## Dissipative Kerr soliton: shape and existence range

A ring resonator has mode frequencies $\omega_\mu=\omega_0+D_1\mu+\tfrac12D_2\mu^2$ with $D_2>0$, where $\mu$ is the mode number counted from the pumped mode. All modes have the energy decay rate $\kappa$. Fields vary as $e^{i\mu\theta-i\omega t}$, and $\theta$ is the angle in the frame that rotates at $D_1$. The pump of frequency $\omega_p$ has the detuning $\delta=\omega_0-\omega_p>0$. With $|A|^2$ the photon number, $g>0$ the Kerr shift per photon and $s>0$ the pump rate, the field obeys

$$\partial_tA=-\left(\tfrac{\kappa}{2}+i\delta\right)A+\tfrac{i}{2}D_2\,\partial_\theta^2A+ig|A|^2A+s .$$

The pulse is taken to be much narrower than the ring, so integrals over the pulse run over the whole line.

### Problem 1: Dimensionless form

Reduce the equation to one with two parameters, a detuning $a$ and a pump amplitude $F$.

**Solution.** Set

$$t'=\frac{\kappa t}{2},\quad x=\theta\sqrt{\frac{\kappa}{2D_2}},\quad \psi=A\sqrt{\frac{2g}{\kappa}},\quad a=\frac{2\delta}{\kappa},\quad F=\frac{2s}{\kappa}\sqrt{\frac{2g}{\kappa}} .$$

Division by $\kappa/2$ turns the dispersion term into $i(D_2/\kappa)\partial_\theta^2=\tfrac i2\partial_x^2$, and the equation becomes

$$\partial_{t'}\psi=-(1+ia)\psi+\tfrac i2\partial_x^2\psi+i|\psi|^2\psi+F .$$

Since $s^2$ is proportional to the pump power, so is $F^2$.

### Problem 2: The pulse at large detuning

Let $a\gg1$ with $f=F/\sqrt a$ held fixed. Find the leading form of a stationary pulse and of its background.

**Solution.** Write $\psi=\sqrt a\,u$, $x=\xi/\sqrt a$ and $\varepsilon=1/a$. The stationary equation, divided by $a^{3/2}$, is

$$i\left(\tfrac12u''-u+|u|^2u\right)+\varepsilon(f-u)=0 .$$

Loss and pump both enter at order $\varepsilon$. At order zero a localized solution is $u=e^{i\varphi}S$ with

$$\tfrac12S''-S+S^3=0,\qquad S=\sqrt2\,\mathrm{sech}(\sqrt2\,\xi),$$

and the phase $\varphi$ is still free. Far from the pulse $u$ is small and uniform, so $-iu+\varepsilon f=0$ to leading order, which gives $u=-i\varepsilon f$. In the variables of Problem 1,

$$\psi\simeq\psi_0+\sqrt{2a}\,e^{i\varphi}\,\mathrm{sech}(\sqrt{2a}\,x),\qquad \psi_0\simeq-\frac{iF}{a}.$$

The sum has the right leading term both in the pulse and in its far tails.

### Problem 3: Phase locking and the existence range

Find the phases $\varphi$ for which the pulse survives loss and pumping, and the largest detuning that permits one.

**Solution.** Insert $u=e^{i\varphi}[S+\varepsilon(p+iq)]$ with real $p$ and $q$. The linear part of $|u|^2u$ is $e^{i\varphi}\varepsilon(3S^2p+iS^2q)$. After division by $e^{i\varphi}$, the real and imaginary parts at order $\varepsilon$ are

$$-\tfrac12q''+q-S^2q=S-f\cos\varphi,$$
$$-\tfrac12p''+p-3S^2p=-f\sin\varphi .$$

The second equation has the bounded solution $p=-f\sin\varphi\,(1-S^2)$. In the first, the self-adjoint operator on the left annihilates $S$. Multiplication by $S$ and integration therefore remove $q$, and a bounded $q$ requires

$$\int S^2\,d\xi=f\cos\varphi\int S\,d\xi .$$

The integrals are $\int S^2d\xi=2\sqrt2$ and $\int S\,d\xi=\pi$. With $f=F/\sqrt a$,

$$\boxed{\cos\varphi=\frac{\sqrt{8a}}{\pi F}}$$

The condition $\cos\varphi\le1$ gives the upper edge of the existence range at leading order in $1/a$:

$$\boxed{a\le a_{\max}=\frac{\pi^2F^2}{8}}$$

Below the edge there are two phases, $\pm\varphi$. They merge at $\varphi=0$ on the edge. The condition expresses an energy balance: beyond $a_{\max}$ even a pulse in phase with the pump takes up less energy than it loses.

### Problem 4: Duration and spectrum

Express the pulse duration and the comb envelope in laboratory quantities. What does the pump power control?

**Solution.** The argument of the sech is $\sqrt{2a}\,x=\theta/\theta_s$ with $\theta_s=\sqrt{D_2/(2\delta)}$. The pulse passes a fixed point of the ring at angular speed $D_1$, so its intensity there is proportional to $\mathrm{sech}^2(T/\tau_s)$ with

$$\tau_s=\frac{1}{D_1}\sqrt{\frac{D_2}{2\delta}} .$$

Its full width at half maximum is $2\,\mathrm{arcosh}(\sqrt2)\,\tau_s$. For $B=\sqrt{2a}$ the Fourier integral is

$$\int B\,\mathrm{sech}(Bx)\,e^{-ikx}dx=\pi\,\mathrm{sech}\frac{\pi k}{2B}.$$

With $k=\mu\sqrt{2D_2/\kappa}$, the power of the pulse in mode $\mu$ is proportional to

$$\mathrm{sech}^2\!\left(\frac{\pi}{2}D_1\tau_s\,\mu\right)=\mathrm{sech}^2(\pi^2\tau_s\,\Delta\nu),\qquad \Delta\nu=\frac{\mu D_1}{2\pi}.$$

The background is uniform, so it contributes only to the amplitude of the pumped line $\mu=0$. At fixed $\delta$, $D_1$ and $D_2$ the duration does not contain $F$. The pump acts through the phase and through the range of $\delta$. At $a=a_{\max}$ the duration reaches its lower bound

$$\tau_{\min}=\frac{2}{\pi F D_1}\sqrt{\frac{2D_2}{\kappa}} .$$

### Problem 5: Raman self-frequency shift

A delayed part of the nonlinear response replaces $|A|^2$ by $|A|^2-\tau_R\,\partial_T|A|^2$, where $T$ is the time at a fixed point of the ring. Find the shift of the spectral centre to first order in $\tau_R$.

**Solution.** At a fixed point $\theta$ decreases as $D_1T$ grows, so $\partial_T=-D_1\partial_\theta$. The dimensionless equation gains the term

$$ir\,\psi\,\partial_x|\psi|^2,\qquad r=D_1\tau_R\sqrt{\frac{\kappa}{2D_2}} .$$

Consider the momentum $M=\mathrm{Im}\int\psi^*\partial_x\psi\,dx$, for which

$$\frac{dM}{dt'}=2\,\mathrm{Im}\int(\partial_{t'}\psi)^*\,\partial_x\psi\,dx .$$

Detuning, dispersion and the instantaneous Kerr term contribute nothing. The pump contributes $2F\,\mathrm{Im}\int\partial_x\psi\,dx=0$, because the background is the same on both sides. Loss and the delayed response remain:

$$\frac{dM}{dt'}=-2M-r\int\left(\partial_x|\psi|^2\right)^2dx .$$

Give the pulse a wavenumber $K$, so that $\psi\simeq B\,\mathrm{sech}(B\eta)\,e^{iK\eta+i\varphi}$ with $\eta=x-Kt'$. The lossless, unpumped equation without delay then requires $B^2=2a-K^2$. Since $K$ is of first order in $r$, $B=\sqrt{2a}$ holds to first order. The integrals are

$$M=2BK,\qquad \int\left(\partial_x|\psi|^2\right)^2dx=\frac{16}{15}B^5 .$$

A steady state has $dM/dt'=0$, hence $K=-\tfrac{4}{15}rB^4$. The spectral centre lies at the mode number $\mu_R=K\sqrt{\kappa/(2D_2)}$, or

$$\boxed{\mu_R=-\frac{32}{15}\,\frac{D_1\tau_R\,\delta^2}{\kappa D_2}}$$

For $\tau_R>0$ the shift is towards lower frequency. It grows as $\delta^2$, or as $\tau_s^{-4}$ at fixed resonator parameters. The premise of the expansion is $|K|\ll B$.

### Problem 6: A silica disk at 22 GHz

A model of a silica disk has $D_1/2\pi=$ 22 GHz. Its other parameters are assumed: $\kappa/2\pi=$ 2 MHz, $D_2/2\pi=$ 20 kHz, $\tau_R=$ 2 fs, $F=$ 5 and $a=$ 20. Does the soliton exist, and what are its duration, spectrum and Raman shift?

**Solution.** The expansion parameter is $1/a=$ 0.0500. The existence limit without Raman response is $a_{\max}=$ 30.8, which corresponds to $\delta_{\max}/2\pi=$ 30.8 MHz. The chosen detuning, $\delta/2\pi=$ 20 MHz, lies below it, so the soliton exists at leading order. The locking condition gives $\cos\varphi=$ 0.805, or $\varphi=\pm$36.4°.

The detuning $a$ that satisfies the locking condition is plotted against the phase $\varphi$ at fixed $F=$ 5. The line of the chosen detuning, $a=$ 20, cuts the curve at two opposite phases. As $a$ rises these approach each other, and they merge at $\varphi=0$ where the curve touches $a_{\max}$.

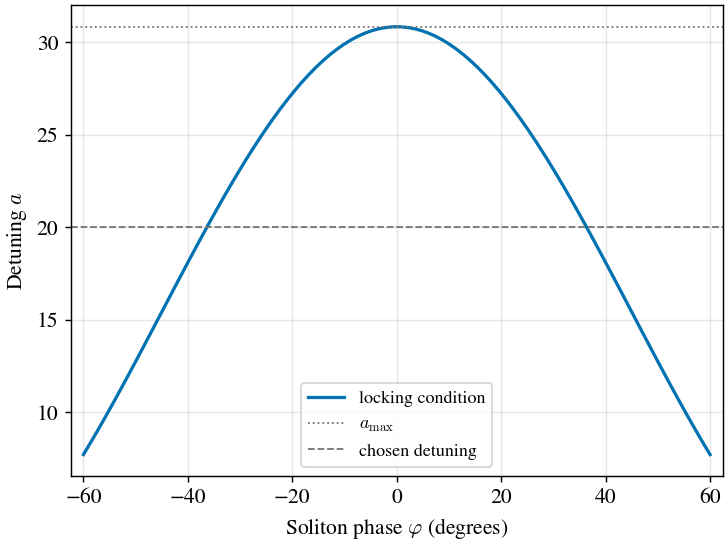

The formulas of Problems 4 and 5 then yield:

| Quantity | Value |
|---|---|
| Angular width $\theta_s$ | 0.0224 rad |
| Duration parameter $\tau_s$ | 162 fs |
| Intensity full width at half maximum | 285 fs |
| Lower bound $\tau_{\min}$ without Raman response | 130 fs |
| Spectral full width at half maximum | 1.10 THz |
| Raman shift in mode numbers, $\mu_R$ | −5.90 |
| Raman shift in frequency, $\mu_RD_1/2\pi$ | −130 GHz |

The small $\theta_s$ agrees with the premise of a pulse much narrower than the ring. The ratio $|K|/B=$ 0.132 supports the first-order treatment of the Raman term, and the relation $B^2=2a-K^2$ puts the associated relative change of $B^2$ at 0.0174. In this model the comb keeps its $\mathrm{sech}^2$ envelope to first order, with the centre displaced from the pump by 0.118 of the spectral full width.